**Choked throughput of an ideal orifice**

The gas flow from a vessel at pressure p0 through an ideal orifice stops depending on the downstream pressure p2 once p2/p0 has fallen to a critical ratio. The pV throughput, referred to the upstream temperature T0, is then

Q = A p0 √(γkT0/m) · [2/(γ+1)]^((γ+1)/(2(γ−1))),  for p2/p0 ≤ [2/(γ+1)]^(γ/(γ−1)).

Here A is the throat area, γ the ratio of the heat capacities at constant pressure and constant volume, k the Boltzmann constant and m the mean mass of a molecule. The derivation finds the flux that belongs to each throat pressure, then determines which throat pressure occurs, and finally converts mass flow to throughput.

**1. Premises and conventions**

All pressures are absolute and all temperatures are thermodynamic temperatures. The premises are these.

P1. The gas is ideal, with constant heat capacities and γ > 1. A gas mixture of fixed composition is treated as one gas with mean molecular mass m.

P2. Far upstream the gas is at rest at p0 and T0.

P3. The flow from the upstream space to the throat is steady, inviscid and isentropic. No heat or shaft work is exchanged, and gravity is left out.

P4. The passage narrows smoothly and strictly to its smallest cross-section, the throat of area A, which is also its exit plane. The gas fills the passage, and its state and velocity are uniform over each cross-section. The stream does not contract further behind the throat. This is what "ideal orifice" means here.

P5. The throat pressure pt is not below the pressure p2 of the space behind the orifice. If the flow at the throat is subsonic, pt equals p2.

The density is ρ, the flow speed u, the local speed of sound c, and the pressure ratio r = p/p0. A subscript 0 marks the upstream state at rest. A star marks the state in which u = c.

**2. The gas laws needed**

The ideal gas law for a gas of molecular mass m is

p = ρkT/m.  (1)

Let cp and cv be the heat capacities per unit mass. For an ideal gas cp − cv = k/m, and by definition cp/cv = γ. Inserting cv = cp/γ gives cp(1 − 1/γ) = k/m, hence

cp = [γ/(γ−1)] k/m.  (2)

In an isentropic change the entropy per unit mass is constant. For an ideal gas this reads

cp dT/T − (k/m) dp/p = 0.

With (2) it becomes dp/p = [γ/(γ−1)] dT/T. Integration from the state at rest gives

T/T0 = r^((γ−1)/γ).  (3)

The density follows from (1), since ρ/ρ0 = (p/p0)(T0/T) = r^(1 − (γ−1)/γ). The exponent is 1/γ, so

ρ/ρ0 = r^(1/γ).  (4)

Equation (4) states that p is proportional to ρ^γ at constant entropy. The speed of sound obeys c² = ∂p/∂ρ at constant entropy, and therefore

c² = γp/ρ = γkT/m.  (5)

**3. Flow speed from the energy balance**

Follow a unit mass of gas from the upstream space to some cross-section. The gas behind it does the work p0/ρ0 in pushing it in, and it does the work p/ρ on the gas ahead. With e for the internal energy per unit mass and no heat or shaft work, the balance is

e0 + p0/ρ0 = e + p/ρ + u²/2.

The sum e + p/ρ is the enthalpy per unit mass. For constant heat capacities its change is cp times the temperature change. Hence

u²/2 = cp(T0 − T).  (6)

Inserting (2) and (3) gives

u² = [2γ/(γ−1)] (kT0/m) [1 − r^((γ−1)/γ)].  (7)

The inviscid momentum equation provides a check. Differentiating half of (7) with respect to r gives

d(u²/2)/dr = −(kT0/m) r^(−1/γ).

By (1), kT0/m = p0/ρ0, and by (4), ρ0 r^(1/γ) = ρ. The right side is therefore −p0/ρ. With dp = p0 dr this is u du = −dp/ρ, the steady momentum equation for inviscid flow along the passage. The energy and momentum balances agree.

**4. Mass flux as a function of the pressure ratio**

The mass crossing unit area in unit time is G = ρu. From (4) and (7),

G = ρ0 r^(1/γ) √{[2γ/(γ−1)] (kT0/m) [1 − r^((γ−1)/γ)]}.

Put ρ0 = mp0/(kT0) in front and move r^(1/γ) under the root, where it becomes r^(2/γ). The second term in the bracket then has the exponent 2/γ + (γ−1)/γ = (γ+1)/γ. The result is

G(r) = p0 √(m/(kT0)) · √[2γ/(γ−1)] · √F(r),
F(r) = r^(2/γ) − r^((γ+1)/γ).  (8)

F is zero at r = 1, where the gas is at rest. It also tends to zero as r tends to 0, where the density vanishes while the speed stays finite. Between these ends F is positive, so it has a maximum. Its derivative is

F′(r) = (1/γ) r^(1/γ) [2 r^(−(γ−1)/γ) − (γ+1)].  (9)

The factor in front of the bracket is positive. Since γ > 1, the bracket falls strictly as r rises. It tends to +∞ as r tends to 0 and equals 1 − γ < 0 at r = 1. It therefore changes sign exactly once, from plus to minus. The maximum lies where r^((γ−1)/γ) = 2/(γ+1), that is, at

r* = [2/(γ+1)]^(γ/(γ−1)).  (10)

The flux thus rises as r falls from 1 to r*, and it drops again if r falls further. Below r* the loss of density outweighs the gain in speed.

**5. The greatest flux occurs at the speed of sound**

Divide (7) by (5), using (3) for T in the speed of sound:

u²/c² = [2/(γ−1)] [r^(−(γ−1)/γ) − 1].  (11)

At r = r* the power of r equals (γ+1)/2. The last bracket is then (γ−1)/2, and u²/c² = 1. The state of greatest flux is therefore the sonic state, which justifies the star in (10).

The right side of (11) falls strictly as r rises. Hence r > r* means subsonic flow and r < r* means supersonic flow.

The sonic temperature and speed follow from (3), (10) and (5):

T* = 2T0/(γ+1),  u* = √(γkT*/m) = √(γkT0/m) · [2/(γ+1)]^(1/2).  (12)

**6. Which pressure occurs at the throat**

A maximum of G(r) does not by itself show that the flow settles at it. The shape of the passage and premise P5 supply the missing argument.

*The throat cannot be supersonic.* Let a be the cross-section at some station. In steady flow the mass flow aG is the same at every station. By P4, a decreases strictly towards the throat, so for any nonzero flow G increases strictly towards the throat.

Suppose that the throat ratio rt = pt/p0 were below r*. The ratio r starts near 1 in the upstream space and varies continuously along the passage. It would therefore equal r* at some station before the throat. There G would already have its greatest possible value. But G must increase further between that station and the throat, which is a contradiction. Hence

rt ≥ r*.  (13)

*Downstream pressure above the critical value.* Let p2/p0 lie above r* and below 1. By P5, rt ≥ p2/p0 > r*. The throat is then subsonic by (11), and P5 gives rt = p2/p0. The flow depends on p2.

*Downstream pressure at or below the critical value.* Let p2/p0 ≤ r*. If rt were greater than r*, the throat would be subsonic and P5 would require rt = p2/p0 ≤ r*. This contradicts the assumption. With (13), the one value left is rt = r*.

The two cases combine into one rule:

rt = the larger of p2/p0 and r*.  (14)

A flow with this throat state can be constructed at every station of the passage. The mass flow A·G(rt) fixes G = A·G(rt)/a, which does not exceed G(rt). On the branch from r = 1 down to r*, G rises continuously and strictly from zero to its maximum. Each station therefore has one matching r on this branch.

The independence from p2 also has a wave interpretation. A weak pressure wave running against the stream moves upstream at the speed c − u relative to the wall. At the sonic throat this speed is zero. A weak change of p2 then does not travel through the throat to the gas upstream. The orifice is said to be choked.

**7. From mass flow to throughput**

In the choked state the mass flow is Aρ*u*. From (4) and (10), the sonic density is

ρ* = ρ0 [2/(γ+1)]^(1/(γ−1)).

Multiplying by u* from (12) adds the exponents of 2/(γ+1):

1/(γ−1) + 1/2 = (γ+1)/(2(γ−1)).

The mass flow is therefore

M = Aρ0 √(γkT0/m) · [2/(γ+1)]^((γ+1)/(2(γ−1))).  (15)

The pV throughput referred to T0 is the product of pressure and volume flow that the same stream of molecules has when its temperature is T0. If M/m molecules pass per unit time, the ideal gas law gives

Q = (M/m) kT0.  (16)

This product does not depend on the pressure at which the volume is taken. Since ρ0kT0/m = p0, inserting (15) into (16) yields

Q = A p0 √(γkT0/m) · [2/(γ+1)]^((γ+1)/(2(γ−1))).  (17)

This is the stated result. By (14) it holds for p2/p0 ≤ r*, and p2 does not appear in it.

The reference temperature matters. The local product p*Au* at the throat belongs to the temperature T* and equals (M/m)kT*. It is smaller than Q by the factor T*/T0 = 2/(γ+1). Whoever multiplies throat pressure by throat volume flow must divide by this factor to obtain the throughput at T0.

For p2/p0 above r*, the same conversion applied to (8), with r = p2/p0, gives

Q = A p0 √(kT0/m) · √[2γ/(γ−1)] · √[r^(2/γ) − r^((γ+1)/γ)].  (18)

At r = r* equations (17) and (18) give the same value, because both describe the sonic throat.

**8. Consequences for a soft-pump line**

Define the volume flow at upstream conditions as C = Q/p0. In the choked state

C = A √(γkT0/m) · [2/(γ+1)]^((γ+1)/(2(γ−1))).  (19)

It contains neither p0 nor p2. At fixed gas and temperature, the throughput is therefore proportional to p0 and to the area, and hence to the square of the throat diameter.

*Pressure in the line.* Let a pump take in the volume flow S from the line. Assume that the line is thermally insulated and wide, so that the pressure between orifice and pump is uniform and the kinetic energy at the pump inlet can be set to zero. The energy balance (6) needs no isentropic flow, so it also holds after the jet has mixed and slowed down. With u = 0 it gives T = T0 at the pump inlet. The throughput there is p2S, and in steady flow

p2 = Q/S = p0 C/S.  (20)

The orifice is choked if C/S ≤ r*, that is, if S ≥ C/r*. For constant S this condition does not contain p0.

*Pressure in the chamber.* Let the chamber have volume V, and let its walls keep the gas at T0. Assume that p0 changes slowly enough for the steady-flow result to hold at each instant, and that gas storage in the line can be left out. The chamber contains p0V/(kT0) molecules and loses Q/(kT0) per unit time. Hence

V dp0/dt = −Q = −C p0,  p0(t) = p0(0) exp(−Ct/V).  (21)

The initial rate of pressure fall is Q/V, and the time to halve the pressure is (V/C) ln 2. Under the premises stated, the throat area sets both, while the pump speed has no influence as long as S ≥ C/r*.

**9. Numerical illustration: dry air through a 2 mm orifice**

A chamber holds dry air at p0 = 100 kPa and T0 = 295 K. A soft-pump orifice with a throat diameter of 2 mm leads to the roughing line. The air is modelled as an ideal gas with mean molecular mass 29 amu and an assumed heat-capacity ratio γ = 1.4. The assumed pump speed is S = 0.006 m³/s, and the assumed chamber volume is V = 0.1 m³. The results are those of this model.

*Critical ratio.* Equation (10) gives r* = 0.528. The orifice is choked for line pressures up to r*p0 = 52.8 kPa.

*Throat state.* Equation (12) gives T* = 246 K and u* = 314 m/s.

*Throughput.* The throat area is A = πD²/4 = 3.14 mm². The factor √(γkT0/m), the speed of sound in the chamber, is 344 m/s. The power of 2/(γ+1) in (17) is 0.579. The product is

Q = 62.6 Pa·m³/s.

By (16) this corresponds to a mass flow of 7.40 × 10⁻⁴ kg/s. The volume flow at chamber conditions is C = 6.26 × 10⁻⁴ m³/s.

*Check of choking.* Equation (20) gives a line pressure of p2 = 10.4 kPa. It lies below the critical pressure, so the use of (17) is justified. The smallest pump speed that keeps the orifice choked is C/r* = 0.00118 m³/s, which the assumed pump exceeds.

*Effect of the line pressure.* If p2 is instead set to chosen values at the same p0, rule (14) with (17) and (18) gives:

p2 = 90 kPa: Q = 38.6 Pa·m³/s, subsonic throat
p2 = 70 kPa: Q = 58.3 Pa·m³/s, subsonic throat
p2 = 50 kPa: Q = 62.6 Pa·m³/s, choked
p2 = 20 kPa: Q = 62.6 Pa·m³/s, choked

The last two values are equal, as (17) requires.

Rule (14), which selects the throat pressure, is applied in the plot to a continuous range of line pressures p2, for the same air and orifice with p0 = 100 kPa and T0 = 295 K held fixed. As p2 falls, Q rises until the marked critical pressure r*p0 = 52.8 kPa is reached and then stays constant. Equation (18) with r = p2/p0 would wrongly let the throughput drop again below that pressure.

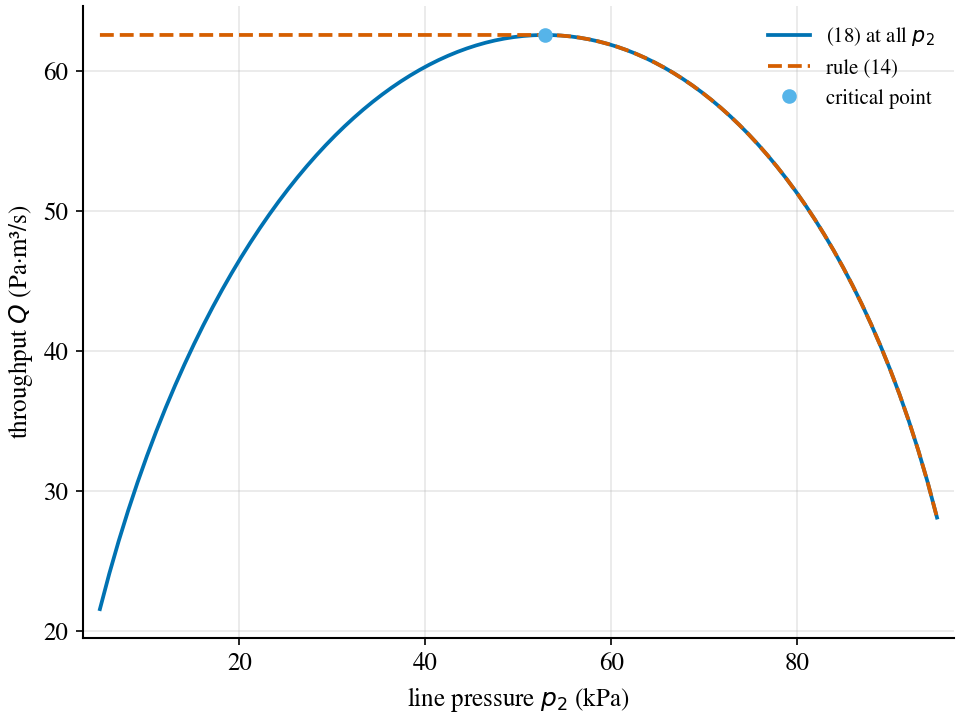

*Pump-down.* With the assumed chamber volume, the pressure starts to fall at Q/V = 626 Pa/s. By (21) it reaches half its initial value after 111 s.